\section*{The Keldysh equation and its steady-state limit in a serial double dot}

\subsection*{Model and conventions}

Consider a model of a serial double dot in silicon: source, left dot, right dot, drain. Electrons have one spin direction and do not interact. The left dot has one orbital $L$, and the right dot has two degenerate orbitals $a$ and $b$. All three levels are aligned and set the zero of energy. Tunnelling from $L$ and tunnelling to the drain both address the same combination
\begin{equation}
|u\rangle=\frac{|a\rangle+|b\rangle}{\sqrt2}.
\end{equation}
The Hamiltonian of the dots and the broadening matrix of the leads are
\begin{equation}
H=t\left(|L\rangle\langle u|+|u\rangle\langle L|\right),\qquad
\Gamma=\gamma_S|L\rangle\langle L|+\gamma_D|u\rangle\langle u| .
\label{model}
\end{equation}
The assumed parameters are $\gamma_S=$ 0.02 meV, $\gamma_D=$ 0.04 meV and $t=$ 0.015 meV.

Times are written as $s=\mathrm{time}/\hbar$, in units of inverse energy. The Green's functions are
\begin{equation}
G^<_{mn}(s,s')=i\langle c_n^\dagger(s')c_m(s)\rangle,\qquad
G^>_{mn}(s,s')=-i\langle c_m(s)c_n^\dagger(s')\rangle ,
\end{equation}
and $G^R=\theta(s-s')(G^>-G^<)$. In a steady state $G(E)=\int ds\,e^{iEs}G(s)$, where $s$ is the time difference. The density matrix is $\rho=-iG^<(s,s)$.

The leads have energy-independent broadening, so $\Sigma^R=-i\Gamma/2$ in the energy domain. The bias is taken in the limit $f_S=1$, $f_D=0$ at all energies, which gives
\begin{equation}
\Sigma^<=i\gamma_S|L\rangle\langle L|,\qquad \Sigma^>=-i\gamma_D|u\rangle\langle u| .
\end{equation}
Before $s_0$ the dots are isolated from the leads. At $s_0$ one electron sits in orbital $a$ and the left dot is empty, so $\rho_0=|a\rangle\langle a|$. The couplings in (\ref{model}) act from $s_0$ on. The task is to find the steady number of electrons $N_R=\rho_{aa}+\rho_{bb}$ on the right dot.

\subsection*{A wrong attempt}

\textbf{This calculation is wrong.} It starts from the Keldysh equation
\begin{equation}
G^<=(1+G^R\Sigma^R)\,g^<\,(1+\Sigma^AG^A)+G^R\Sigma^<G^A ,
\label{keldysh}
\end{equation}
where $g$ belongs to the isolated dots. It then argues: ``Both dots are connected to leads, so the initial state is forgotten as $s_0\to-\infty$, and the first term drops out:''
\begin{equation}
G^<(E)=G^R(E)\,\Sigma^<(E)\,G^A(E)\qquad\mathrm{(wrong\ here)} .
\label{wrong}
\end{equation}
Inverting $E-H+i\Gamma/2$ gives
\begin{equation}
G^R_{aL}=G^R_{bL}=\frac{t/\sqrt2}{\Delta(E)},\qquad
\Delta=\left(E+\frac{i\gamma_S}{2}\right)\left(E+\frac{i\gamma_D}{2}\right)-t^2 .
\end{equation}
With $p=t^2+\gamma_S\gamma_D/4$ and $q=(\gamma_S+\gamma_D)/2$, one has $|\Delta|^2=(E^2-p)^2+q^2E^2$. The integrals needed are
\begin{equation}
\int_{-\infty}^{\infty}\frac{dE}{2\pi}\frac{1}{|\Delta|^2}=\frac{1}{2pq},\qquad
\int_{-\infty}^{\infty}\frac{dE}{2\pi}\frac{E^2}{|\Delta|^2}=\frac{1}{2q} .
\label{ints}
\end{equation}
The attempt therefore returns
\begin{equation}
N_R^{\mathrm{wrong}}=\frac{\gamma_St^2}{2pq}
=\frac{4\gamma_St^2}{(\gamma_S+\gamma_D)(\gamma_S\gamma_D+4t^2)} ,
\label{nwrong}
\end{equation}
which is 0.176 electrons.

\subsection*{The symptom}

Count the holes by the same route, with $G^>=G^R\Sigma^>G^A$. Since $\langle u|G^R|u\rangle=(E+i\gamma_S/2)/\Delta$, the right dot holds
\begin{equation}
\int_{-\infty}^{\infty}\frac{dE}{2\pi}\,\gamma_D\frac{E^2+\gamma_S^2/4}{|\Delta|^2}
=\frac{\gamma_D}{2q}+\frac{\gamma_D\gamma_S^2}{8pq}
\end{equation}
holes. Adding (\ref{nwrong}) and using $\gamma_S(t^2+\gamma_S\gamma_D/4)=\gamma_Sp$ gives
\begin{equation}
\mathrm{electrons}+\mathrm{holes}=\frac{\gamma_S+\gamma_D}{2q}=1 .
\end{equation}
But $c_mc_m^\dagger+c_m^\dagger c_m=1$ for each orbital, and the right dot has two orbitals. The sum must be 2. One state is missing from the count.

\subsection*{The faulty line}

The faulty line is (\ref{wrong}). Connecting each dot to a lead does not damp each state. The combination
\begin{equation}
|d\rangle=\frac{|a\rangle-|b\rangle}{\sqrt2}
\end{equation}
satisfies $H|d\rangle=0$ and $\Gamma|d\rangle=0$. It reaches neither the left dot nor the drain, so it keeps its initial occupation.

\subsection*{The mended derivation}

\textbf{Step 1: the Keldysh equation.} The initial state is a product of a dot state and lead states, so the contour runs from $s_0$ forward and back, and the Dyson equation on it is $G=g+g\Sigma G$. Products include integration over intermediate times after $s_0$. The Langreth rules give $G^R=g^R+g^R\Sigma^RG^R$ and
\begin{equation}
G^<=g^<+g^R\Sigma^RG^<+g^R\Sigma^<G^A+g^<\Sigma^AG^A .
\end{equation}
Move the term with $G^<$ to the left and multiply by $(1-g^R\Sigma^R)^{-1}=1+G^R\Sigma^R$. Because $(1+G^R\Sigma^R)g^R=G^R$, the result is (\ref{keldysh}).

\textbf{Step 2: the first term.} For isolated dots, $g^<(s,s')=g^R(s,s_0)\,i\rho_0\,g^A(s_0,s')$. The factors in brackets in (\ref{keldysh}) turn $g^R$ and $g^A$ into $G^R$ and $G^A$, so the first term is
\begin{equation}
G^<_0(s,s')=G^R(s,s_0)\,i\rho_0\,G^A(s_0,s') .
\label{first}
\end{equation}
It vanishes as $s_0\to-\infty$ if every state is damped.

\textbf{Step 3: test for undamped states.} Here $G^R(s,s_0)=-i\,e^{-i(H-i\Gamma/2)(s-s_0)}$ for $s>s_0$. Suppose $(H-i\Gamma/2)|v\rangle=E_v|v\rangle$ with real $E_v$. The imaginary part of the expectation value in $|v\rangle$ gives $\langle v|\Gamma|v\rangle=0$. Since $\Gamma$ has no negative eigenvalues, $\Gamma|v\rangle=0$, and then $H|v\rangle=E_v|v\rangle$. An undamped state is thus an eigenstate of $H$ that $\Gamma$ annihilates.

In the space of $L$ and $u$, $\Gamma$ is positive definite, so both states there are damped. The state $|d\rangle$ is the one undamped state.

\textbf{Step 4: the limit.} As $s_0\to-\infty$, $G^R(s,s_0)$ tends to $-i|d\rangle\langle d|$. Equation (\ref{first}) then tends to $i\,n_d|d\rangle\langle d|$ with $n_d=\langle d|\rho_0|d\rangle$. The second term of (\ref{keldysh}) involves the damped space alone, because $\Sigma^<|d\rangle=0$, and it converges to its steady form. Hence
\begin{equation}
G^<(E)=G^R\Sigma^<G^A+2\pi i\,n_d\,\delta(E)\,|d\rangle\langle d| .
\label{right}
\end{equation}
Integrating over $E/2\pi$ and tracing over the right dot gives
\begin{equation}
N_R=\frac{4\gamma_St^2}{(\gamma_S+\gamma_D)(\gamma_S\gamma_D+4t^2)}+n_d .
\end{equation}
The electron prepared in $a$ has $n_d=|\langle d|a\rangle|^2=1/2$. The holes gain $1-n_d$, so the sum of electrons and holes becomes 2, as required.

\subsection*{Size of the error}

For the assumed parameters, the right dot contains:

\begin{center}
\begin{tabular}{lcc}
 & electrons & holes \\
\hline
First term dropped & 0.176 & 0.824 \\
First term kept & 0.676 & 1.32
\end{tabular}
\end{center}

The wrong attempt misses half an electron, or 73.9 per cent of the correct occupation. Waiting does not help: the populations in the damped space lose their memory of $\rho_0$ with an envelope time of $2\hbar/(\gamma_S+\gamma_D)=$ 21.9 ps, while $n_d$ stays constant.

An electron prepared in $a$ is compared in the figure with one prepared in $u$, for which $n_d=0$, by plotting the number of electrons on the right dot against the time after $s_0$. The left dot is empty at the start, and $\gamma_S=$ 0.02 meV, $\gamma_D=$ 0.04 meV and $t=$ 0.015 meV are held fixed. Both curves start at 1, but the first settles at 0.676 and only the second at 0.176, the value found with the first term dropped.

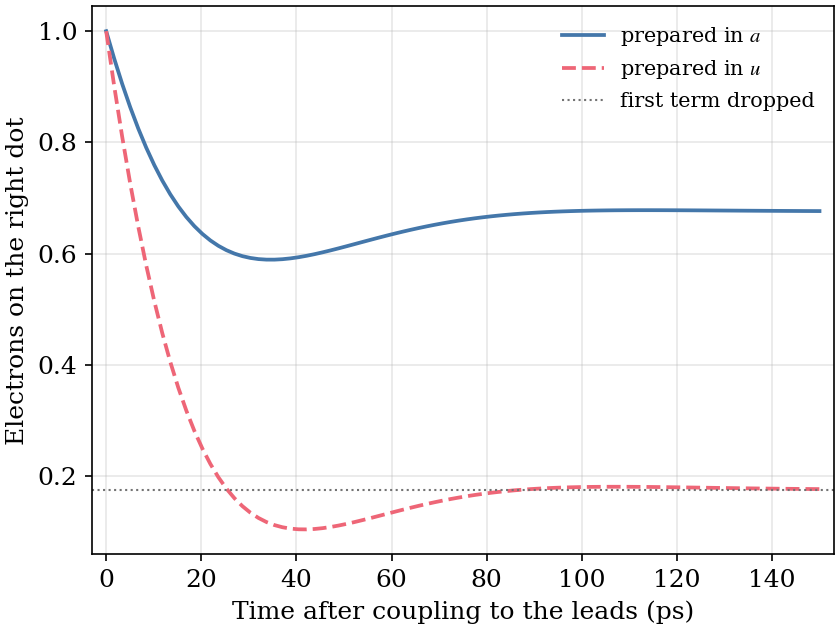

The current does not reveal the slip. With an empty drain, its magnitude is
\begin{equation}
I=\frac{e}{\hbar}\gamma_D\langle u|\rho|u\rangle ,
\end{equation}
and the missing term has no component on $|u\rangle$. Both calculations give 1.72 nA.

Before using $G^<=G^R\Sigma^<G^A$ in such a model, look for eigenstates of $H$ that $\Gamma$ annihilates. If there are none, the short form holds in the steady state. If there is one, add its initial occupation as in (\ref{right}), with the delta function at its energy.